**The result under comment.** A blind cylindrical via has depth $L$ and open radius $R$. A liquid seals its mouth while the gas inside is at absolute pressure $p_v$, and the liquid surface is then brought to absolute pressure $P_0$. At equilibrium the gas occupies the fraction

$$f=\frac{x}{L}=\frac{p_v}{P_0+P_c},\qquad P_c=\frac{2\gamma\cos\theta}{R},$$

where $\gamma$ is the surface tension and $\theta$ the contact angle measured through the liquid, $0\le\theta<\pi/2$. The length $x$ is the gas volume divided by $\pi R^2$. The premises are an ideal gas at constant temperature and in constant amount, a flat seal at the mouth, a smooth wall, and no vapour or gravity. The last two are restored below.

**Beside "at equilibrium": why the capillary term adds to $P_0$.** Let the liquid fill the length $L-x$. Three terms of the free energy depend on $x$: compression of the gas, work done by the outside pressure, and wetting of the wall. By Young's law, wetting changes the energy per wall area by $-\gamma\cos\theta$. Hence, up to a constant,

$$U(x)=-\pi R^2p_vL\ln\frac{x}{L}-\pi R^2P_0(L-x)-2\pi R\gamma\cos\theta\,(L-x).$$

Setting $U'(x)=0$ and dividing by $\pi R^2$ gives $p_vL/x=P_0+2\gamma\cos\theta/R$, which is the result. Since $U''=\pi R^2p_vL/x^2>0$, the equilibrium is stable. It satisfies $x\le L$ if $p_v\le P_0+P_c$; at equality $f=1$.

**Beside the variables: what dimensions settle.** The five quantities $L,R,\gamma,p_v,P_0$ are built from two independent dimensions, force and length. They form three groups, and $\theta$ is a fourth:

$$f=F\!\left(\frac{p_v}{P_0},\ \frac{\gamma}{RP_0},\ \theta,\ \frac{L}{R}\right).$$

The energy balance reduces these to two. The depth enters the balance only as $x/L$, which removes $L/R$, and $\gamma$ enters with $\cos\theta$ as a product:

$$f=\frac{\varphi}{1+\kappa},\qquad \varphi=\frac{p_v}{P_0},\qquad \kappa=\frac{P_c}{P_0}=\frac{R_c}{R},\qquad R_c=\frac{2\gamma\cos\theta}{P_0}.$$

**Beside the denominator: two regimes and their corrections.** Expansion in $\kappa$ or in $1/\kappa$ gives

$$f\simeq\varphi(1-\kappa)\quad(\kappa\ll1),\qquad f\simeq\frac{\varphi}{\kappa}\left(1-\frac1\kappa\right)\quad(\kappa\gg1).$$

Multiplying each form by $(1+\kappa)/\varphi$ gives its ratio to the full result: $1-\kappa^2$ and $1-1/\kappa^2$. Both forms therefore lie below it, by the relative amounts $\kappa^2$ and $1/\kappa^2$. The crossover is $\kappa=1$, where the two terms of the denominator are equal.

The full result passes smoothly from a plateau to a fall as $1/\kappa$, and at the crossover it is half the value at which the leading terms $\varphi$ and $\varphi/\kappa$ meet. Plotted is $f/\varphi$ against $\kappa$ on logarithmic axes, together with the smaller of the two leading terms, also divided by $\varphi$; no other parameter enters.

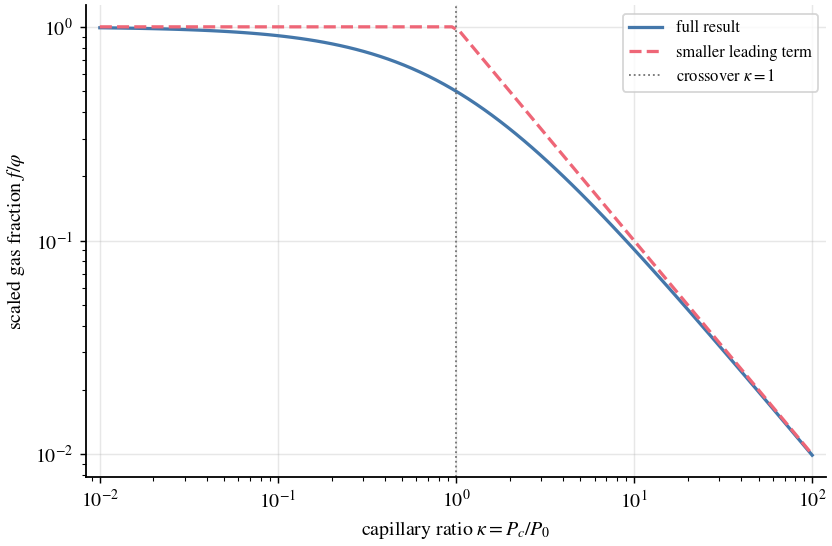

With the other quantities held fixed, the limits read as follows.

| Parameter | Small side | Large side | Crossover |
|---|---|---|---|
| $R$ | $(p_v/P_c)(1-P_0/P_c)$ | $(p_v/P_0)(1-P_c/P_0)$ | $R=R_c$ |
| $\gamma$ | $(p_v/P_0)(1-P_c/P_0)$ | $(p_v/P_c)(1-P_0/P_c)$ | $\gamma=RP_0/(2\cos\theta)$ |
| $P_0$ | $(p_v/P_c)(1-P_0/P_c)$ | $(p_v/P_0)(1-P_c/P_0)$ | $P_0=P_c$ |

Each entry also requires $p_v\le P_0+P_c$. The local exponents join the two sides:

$$\frac{\partial\ln f}{\partial\ln R}=\frac{\kappa}{1+\kappa},\qquad \frac{\partial\ln f}{\partial\ln P_0}=-\frac{1}{1+\kappa}.$$

**Beside "without evacuation": a change of sign.** Here $p_v=P_0$, so $\varphi=1$ and $f=1/(1+\kappa)$. If the ambient pressure is varied before sealing, $p_v$ varies with it, and the exponent in $P_0$ becomes $+\kappa/(1+\kappa)$. A higher ambient pressure then leaves a larger pocket. Raising the pressure after sealing, at fixed $p_v$, shrinks it.

**Numbers for an oxide-lined via.** Take an open diameter of 5 µm inside the liner and a depth of 50 µm. Assumed values for the model are $P_0=$ 100 kPa, $\gamma=$ 0.072 N/m for water and $\theta=$ 40° on the oxide. Without evacuation they give:

| Quantity | Value |
|---|---|
| $P_c$ | 44.1 kPa |
| $\kappa$ | 0.441 |
| $R_c$ | 1.10 µm |
| $f$ | 0.694 |
| pocket length $x$ | 34.7 µm |
| filled length $L-x$ | 15.3 µm |

The via lies on the large-radius side of the crossover, but the first-order form $1-\kappa$ is low by a relative 0.195. For a relative error of at most 0.01, that form needs $R\ge$ 11.0 µm, and the opposite form needs $R\le$ 0.110 µm.

**Beside $\cos\theta$: what better wetting can do.** Write $\kappa_0=2\gamma/(RP_0)$. Near the two ends of the angular range,

$$f\simeq\frac{\varphi}{1+\kappa_0}\left[1+\frac{\kappa_0\theta^2}{2(1+\kappa_0)}\right]\quad(\theta\to0),\qquad f\simeq\varphi\left[1-\kappa_0\left(\frac{\pi}{2}-\theta\right)\right]\quad(\theta\to\pi/2).$$

The gain from wetting is linear near $\pi/2$ and flattens quadratically near zero. A crossover angle satisfies $\cos\theta=1/\kappa_0$ and exists if $\kappa_0\ge1$. In the model via $\kappa_0=$ 0.576, so no angle reaches the capillary regime. Even at $\theta=0$ the unevacuated pocket keeps the fraction 0.635.

**Beside $p_v$: the lower end is set by the meniscus.** The result is linear in $p_v$, but $x$ is a volume divided by an area, not the height of the contact line. The meniscus is a spherical cap of radius $R/\cos\theta$ that bulges from the gas into the liquid. With $t=(1-\sin\theta)/\cos\theta$, its height is $Rt$ and its volume is $\pi R^3m$, where

$$m=\frac t2+\frac{t^3}{6}.$$

The contact line therefore stands at $z=x-mR$ above the floor, here 34.1 µm. It reaches the floor when $f=mR/L$, that is, at

$$p_v^*=\frac{mR}{L}(P_0+P_c).$$

For the model via $p_v^*=$ 1.80 kPa. Below this pressure the gas no longer fills a cap resting on the cylindrical wall, and the premise behind $P_c$ is lost. Thus $L/R$, absent from $f$, returns in its range of validity.

**Beside "gas": vapour is not compressed like air.** Suppose the gas is saturated with vapour at partial pressure $p_s$ both at sealing and at the end. The non-condensing part obeys $(p_v-p_s)L=(P_0+P_c-p_s)x$, so

$$f_s=\frac{p_v-p_s}{P_0+P_c-p_s}\simeq f-(1-f)\frac{p_s}{P_0+P_c}.$$

The second form is the first order in $p_s$ at fixed $p_v$. The formula now extrapolates to zero at $p_v=p_s$ instead of $p_v=0$, but as $p_v$ is lowered the contact line reaches the floor before that, when $f_s=mR/L$, that is, at

$$p_v=p_s+\frac{mR}{L}(P_0+P_c-p_s).$$

With an assumed $p_s=$ 3 kPa, this pressure is 4.76 kPa, and the unevacuated fraction changes from 0.6938 to 0.6873.

**Beside $L$: where depth enters.** Without gravity $f$ is independent of $L$, and $x$ is proportional to it. Now let the mouth face upward, with the outer liquid surface level with it. The head $\rho g(L-x)$ adds to $P_0$, with $\rho$ the liquid density and $g$ the gravitational acceleration. With $b=\rho gL/P_0$ and $f_0=\varphi/(1+\kappa)$,

$$f\,[1+\kappa+b(1-f)]=\varphi,\qquad f\simeq f_0\left[1-\frac{b(1-f_0)}{1+\kappa}\right].$$

For assumed $\rho=$ 1000 kg/m³ and $g=$ 9.81 m/s², the relative reduction is 1.04 × 10⁻⁶. The full head $\rho gL$ equals $P_0+P_c$ at a depth of 14.7 m, which marks the crossover to large $L$.